# Does the oscillator stay on its orbit?

## Where the assumption enters

**Student:** The Lorentzian line of an oscillator is derived from a single variable, the time shift. But noise also pushes the state off the limit cycle. Where did that motion go?

**Lecturer:** It was dropped, and we can mark the place. Take

$$\dot{\mathbf x}=\mathbf F(\mathbf x)+B\,\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=\delta(t-t'),$$

with Gaussian white noise $\xi$ and a constant column $B$. Without noise there is a stable periodic orbit $\mathbf x_s(t)$ of frequency $f_0=\omega_0/2\pi$. Write the state as $\mathbf x_s(t+\alpha)+\mathbf d$, where $\alpha$ is the time shift and the deviation $\mathbf d$ lies along the decaying Floquet modes.

Let $v_1$ be the periodic solution of $\dot v_1=-J^Tv_1$, with $J$ the Jacobian of $\mathbf F$ on the orbit, normalized by $v_1^T\dot{\mathbf x}_s=1$. It is orthogonal to the decaying modes, so projecting on it gives $\dot\alpha=v_1^T(t+\alpha)B\,\xi$ to leading order in the noise. If $\alpha$ changes by a small fraction of a period during one cycle, we can average over the cycle. Over many cycles $\alpha$ is then a Gaussian random walk with variance $ct$, where

$$c=f_0\int_0^{1/f_0}v_1^TBB^Tv_1\,dt.\tag{1}$$

The fundamental carries the factor $e^{i\omega_0\alpha}$, so its normalized envelope has the correlation $R(\tau)=e^{-D|\tau|}$ with $D=\omega_0^2c/2$. Define the line as $S=\int_{-\infty}^{\infty} R(\tau)e^{-i\Omega\tau}d\tau$, with $\Omega=2\pi\Delta f$. This is the power per hertz at offset $\Delta f$ from the carrier, divided by the power of the noiseless fundamental. We get

$$S_0=\frac{2D}{D^2+\Omega^2}=\frac{f_0^2c}{\pi^2f_0^4c^2+\Delta f^2}.\tag{2}$$

It has unit area, a half width at half maximum of $D/2\pi$ in hertz, and the finite peak $2/D$.

**Student:** Then you set $\mathbf d=0$ twice. You evaluated the sensitivity $v_1$ on the orbit, and you read the output from $\mathbf x_s(t+\alpha)$.

**Lecturer:** Yes. Both are the assumption that the state stays on its orbit. We will drop it in both places for a van der Pol oscillator.

## The tank with its amplitude left free

**Lecturer:** Connect in parallel an inductance $L$, a capacitance $C$, a loss conductance $G$ at temperature $T$, and a noiseless active element that draws the current $-g_1V+g_3V^3$, with $g_1>G$ and $g_3>0$. With inductor current $I_L$,

$$C\dot V=-I_L+(g_1-G)V-g_3V^3+i_n,\qquad L\dot I_L=V.$$

The classical Nyquist theorem gives $\langle i_n(t)i_n(t')\rangle=2k_BTG\,\delta(t-t')$. Define

$$\omega_0=\frac1{\sqrt{LC}},\quad \Gamma=\frac{g_1-G}{C},\quad A^2=\frac{4(g_1-G)}{3g_3},\quad b^2=\frac{2k_BTG}{C^2A^2}.$$

In the variables $x=V/A$ and $y=I_L\sqrt{L/C}/A$ the circuit obeys

$$\dot x=-\omega_0y+\Gamma\left(x-\tfrac43x^3\right)+b\,\xi,\qquad \dot y=\omega_0x.$$

Our standing premise is that $\Gamma$, $D$ and $|\Omega|$ are all small compared with $\omega_0$, and we work to leading order in those ratios. The envelope $w=(x+iy)e^{-i\omega_0t}$ is then slow. Over one cycle, $xe^{-i\omega_0t}$ averages to $w/2$ and $x^3e^{-i\omega_0t}$ to $3|w|^2w/8$. The noise $b\,\xi e^{-i\omega_0t}$ splits into two independent quadratures, each of intensity $b^2/2$. Hence

$$dw=\frac\Gamma2\left(1-|w|^2\right)w\,dt+\frac{b}{\sqrt2}\,(dW_1+i\,dW_2),\tag{3}$$

with independent standard Wiener processes $W_1$ and $W_2$.

**Student:** I want to see that this has the same $c$. Otherwise we are comparing two different oscillators.

**Lecturer:** The orbit is $|w|=1$, so the voltage amplitude is $A$. The drift in (3) is radial, so the time shift is the angle of $w$ divided by $\omega_0$. Its gradient on the orbit is $v_1=(-\sin\omega_0t,\ \cos\omega_0t)^T/\omega_0$. With $B=(b,0)^T$, equation (1) gives

$$c=\frac{b^2}{2\omega_0^2},\qquad D=\frac{b^2}{4}=\frac{k_BTG}{2C^2A^2}.\tag{4}$$

Now put $w=re^{i\theta}$ in (3). Itô's rule yields

$$dr=\left[\frac\Gamma2r(1-r^2)+\frac Dr\right]dt+\sqrt{2D}\,dW_r,\qquad d\theta=\frac{\sqrt{2D}}{r}\,dW_\theta,\tag{5}$$

where the radial and tangential Wiener processes are again independent. At $r=1$ the variance of $\theta$ grows as $2Dt=\omega_0^2ct$, as you required.

The equation for $r$ does not contain $W_\theta$. For a given history of $r$, the phase increment over a time $\tau>0$ is therefore Gaussian with variance $2D\int_0^\tau dt/r^2$. Averaging over the phase first gives the stationary correlation

$$R(\tau)=\langle w(\tau)w^*(0)\rangle=\left\langle r(0)\,r(\tau)\,\exp\left[-D\int_0^\tau\frac{dt}{r^2(t)}\right]\right\rangle.\tag{6}$$

Your two places are both here. The prefactor is the amplitude at which we read the output, and the exponent holds the sensitivity of the phase. Setting $r=1$ in both returns (2).

## The first correction

**Student:** What is the small parameter? The radial kicks are as strong as the tangential ones.

**Lecturer:** They are, but the radius has a restoring rate $\Gamma$ and the phase has none. The parameter is the ratio

$$\varepsilon=\frac D\Gamma=\frac{k_BT}{4E}\,\frac{G}{g_1-G},\qquad E=\tfrac12CA^2,\tag{7}$$

where $E$ is the energy stored in the tank. We assume $\varepsilon\ll1$.

Setting the probability current of the radial equation to zero gives a stationary density proportional to $r\exp[-(r^2-1)^2/8\varepsilon]$. For $s=r^2-1$ this becomes

$$P(s)\propto e^{-s^2/8\varepsilon},\qquad s\ge-1.\tag{8}$$

At the cutoff the density is below its peak by $e^{-1/8\varepsilon}$, which vanishes faster than any power of $\varepsilon$. In a power series, then, $s$ is Gaussian with mean zero and variance $4\varepsilon$. Averaging $r=1+s/2-s^2/8+\dots$ and $r^{-2}=1-s+s^2-\dots$ term by term gives, to first order,

$$\langle r\rangle=1-\frac\varepsilon2,\qquad \langle r^{-2}\rangle=1+4\varepsilon.$$

**Student:** I object to the second one. $P$ is not zero at $r=0$, so the true mean of $1/r^2$ diverges.

**Lecturer:** It does, but (6) needs the mean of an exponential that lies between zero and one. Histories that approach the origin contribute no more than in proportion to their probability, and that vanishes faster than any power of $\varepsilon$. The series about $r=1$ is unaffected, and $\langle r^{-2}\rangle$ here stands for that series.

We also need the memory of the amplitude. For $\rho=r-\langle r\rangle$, linearizing (5) gives $d\rho=-\Gamma\rho\,dt+\sqrt{2D}\,dW_r$. This is an Ornstein–Uhlenbeck process, with

$$\langle\rho(0)\rho(\tau)\rangle=\varepsilon\,e^{-\Gamma|\tau|}.$$

The prefactor in (6) thus has the mean $\langle r\rangle^2+\varepsilon e^{-\Gamma\tau}=1-\varepsilon+\varepsilon e^{-\Gamma\tau}$.

**Student:** You cannot average the prefactor and the exponential separately. They contain the same $r$.

**Lecturer:** Then let us compute what the separation misses. Write the exponent as its mean, $-D(1+4\varepsilon)\tau$, plus a fluctuation $Y$. To leading order $Y=2D\int_0^\tau\rho\,dt$. Integrating the correlation of $\rho$ once and twice gives

$$\langle\rho(0)Y\rangle=\langle\rho(\tau)Y\rangle=2\varepsilon^2\left(1-e^{-\Gamma\tau}\right),$$

$$\langle Y^2\rangle=8\varepsilon^3\left(\Gamma\tau-1+e^{-\Gamma\tau}\right)\le8\varepsilon^2D\tau.$$

These are the leading terms that arise on expanding $e^Y$. For times up to the order of the coherence time $1/D$, they are of second order in $\varepsilon$. To first order, therefore,

$$R(\tau)=(1-\varepsilon)\,e^{-D_1|\tau|}+\varepsilon\,e^{-\Gamma|\tau|},\qquad D_1=D(1+4\varepsilon).$$

In the last term I replaced the rate $\Gamma+D_1$ by $\Gamma$, since that term already carries a factor $\varepsilon$. The Fourier transform is

$$S=(1-\varepsilon)\,\frac{2D_1}{D_1^2+\Omega^2}+\varepsilon\,\frac{2\Gamma}{\Gamma^2+\Omega^2}.\tag{9}$$

The sensitivity in the exponent widens the line by the fraction $4\varepsilon$. The amplitude in the prefactor moves the fraction $\varepsilon$ of the power into a pedestal of half width $\Gamma/2\pi$.

## Small in area, large in the wings

**Student:** Both changes are of order $\varepsilon$. So (2) is good to order $\varepsilon$ at every offset, and I worried for nothing.

**Lecturer:** That does not follow, because the two terms have different widths. Divide (9) by (2). In the core, where $\Omega$ is of order $D$, the pedestal contributes at relative order $\varepsilon^2$, and expanding the first term gives

$$\frac{S}{S_0}-1=\varepsilon\,\frac{3\Omega^2-5D^2}{\Omega^2+D^2}.\tag{10}$$

The peak stays finite and drops by the fraction $5\varepsilon$. Now take $\Omega$ of order $\Gamma$. The narrow line has fallen to $2D/\Omega^2$, while the pedestal is $2D/(\Gamma^2+\Omega^2)$, because $\varepsilon\Gamma=D$. To leading order,

$$\frac{S}{S_0}-1=\frac{\Omega^2}{\Gamma^2+\Omega^2}.\tag{11}$$

The noise strength has cancelled. Cooling the tank lowers both terms in the wings together and leaves this ratio unchanged. At $\Omega=\Gamma$ the spectrum is $3/2$ times the Lorentzian, and for $\Gamma\ll\Omega\ll\omega_0$ it is twice the Lorentzian.

**Student:** A factor of two out of a first-order expansion makes me distrust the expansion. Can you get it without one?

**Lecturer:** Yes, from the slope of $R$ at the origin. Integrating by parts twice shows that $S\to-2R'(0^+)/\Omega^2$ at large offset. The noise increment after time zero is independent of $w(0)$, so (3) gives

$$R'(0^+)=\frac\Gamma2\left\langle(1-|w|^2)|w|^2\right\rangle=-\frac\Gamma2\,\langle s(1+s)\rangle.$$

By (8), $sP=-4\varepsilon\,dP/ds$. Integrate by parts once more. The boundary term vanishes because $1+s=0$ at the cutoff, which leaves $\langle s(1+s)\rangle=4\varepsilon$ for any $\varepsilon$. So $R'(0^+)=-2D$, and the tail of the averaged equation is $4D/\Omega^2$, against $2D/\Omega^2$ from (2). Over times shorter than $1/\Gamma$ the restoring term has not yet acted, so both quadratures diffuse equally. Equation (2) counts one of the two.

## The size in a model oscillator

**Student:** Then give me numbers. At which offsets would I be misled?

**Lecturer:** Take a model tank with the assumed values $f_0$ = 5 GHz, $C$ = 1 pF, quality factor $Q=\omega_0C/G$ = 20, amplitude $A$ = 0.5 V, and excess gain $m=g_1/G-1$ = 0.5. Let the temperature be 300 K. Then $\Gamma/\omega_0=m/Q$ = 0.025, in keeping with our premise.

Equation (4) gives $c$ = 2.64 × 10⁻²⁰ s and a half width $D/2\pi$ = 2.07 Hz. The pedestal has the half width $\Gamma/2\pi$ = 125 MHz. Their ratio is $\varepsilon$ = 1.66 × 10⁻⁸, so the line widens by the fraction $4\varepsilon$ = 6.63 × 10⁻⁸.

Here are (2) and (9) as levels $10\log_{10}(S\cdot1\,\mathrm{Hz})$, in decibels relative to the carrier per hertz. The relative change in the first row comes from (10).

| Offset | $S_0$ (dBc/Hz) | $S$ (dBc/Hz) | $S/S_0-1$ |
|---|---|---|---|
| 0 | -8.13 | -8.13 | −8.28 × 10⁻⁸ |
| 1 MHz | -121.81 | -121.81 | 6.40 × 10⁻⁵ |
| 10 MHz | -141.81 | -141.78 | 0.00636 |
| 100 MHz | -161.81 | -160.38 | 0.390 |
| 250 MHz | -169.77 | -167.22 | 0.800 |

By (11), the excess reaches a chosen fraction $p$ at $\Omega=\Gamma\sqrt{p/(1-p)}$. For $p$ = 0.01 that is an offset of 12.6 MHz.

Compare the spectrum (9) with the Lorentzian (2) in the wings, plotted for our tank at $m$ = 0.5 and 300 K together with the pedestal, the second term of (9). Well below $\Gamma/2\pi$ = 125 MHz the pedestal is flat and lies far under the narrow line, so $S$ and $S_0$ nearly coincide. Beyond that offset the pedestal approaches the Lorentzian tail, and their sum tends to twice $S_0$, or 3.0 dB above it.

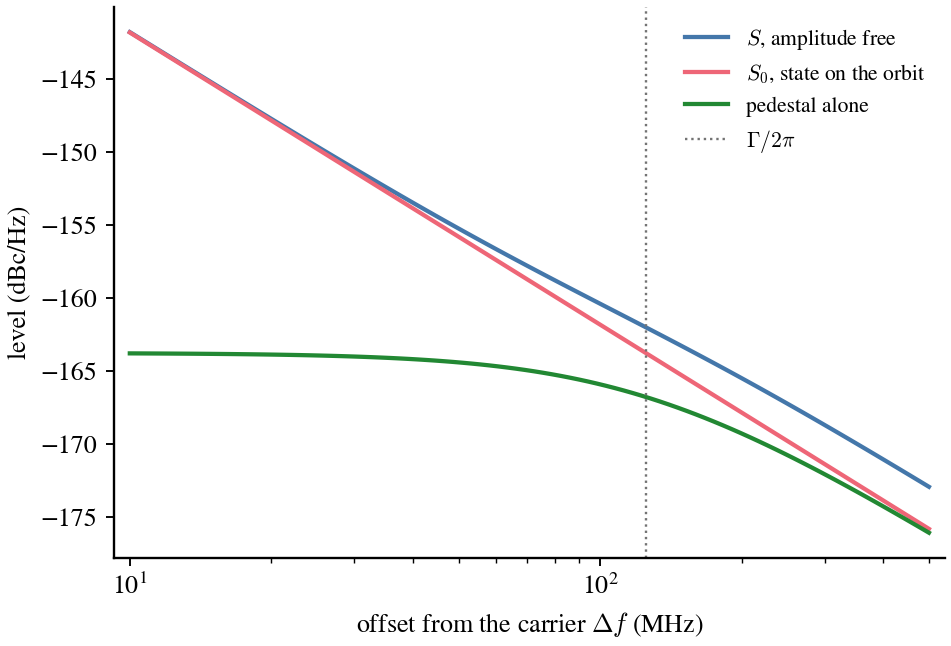

**Student:** You averaged over the cycle, and now you quote a broadening far smaller than $\Gamma/\omega_0$. Are you claiming the circuit's linewidth to that precision?

**Lecturer:** No. Both columns belong to the averaged equation (3). The fraction $4\varepsilon$ is the change caused by freeing the amplitude, at leading order in $\Gamma/\omega_0$. We have not computed the higher orders in $\Gamma/\omega_0$ of $c$ itself.

**Student:** Can the broadening become appreciable in this same circuit?

**Lecturer:** Lower $g_1$ toward threshold while keeping the tank, $T$ and $g_3$ fixed. Both $A^2$ and $\Gamma$ are proportional to $m$, so (7) becomes

$$\varepsilon=\frac{3g_3k_BT}{8CG\,m^2}.$$

The first-order broadening $4\varepsilon$ reaches the same fraction 0.01 at $m$ = 0.00129, where the amplitude has fallen to 25.4 mV. At our working point of $m$ = 0.5, the orbit assumption misses the width by the fraction 6.63 × 10⁻⁸, while at an offset of 250 MHz it underestimates the spectrum by 2.55 dB.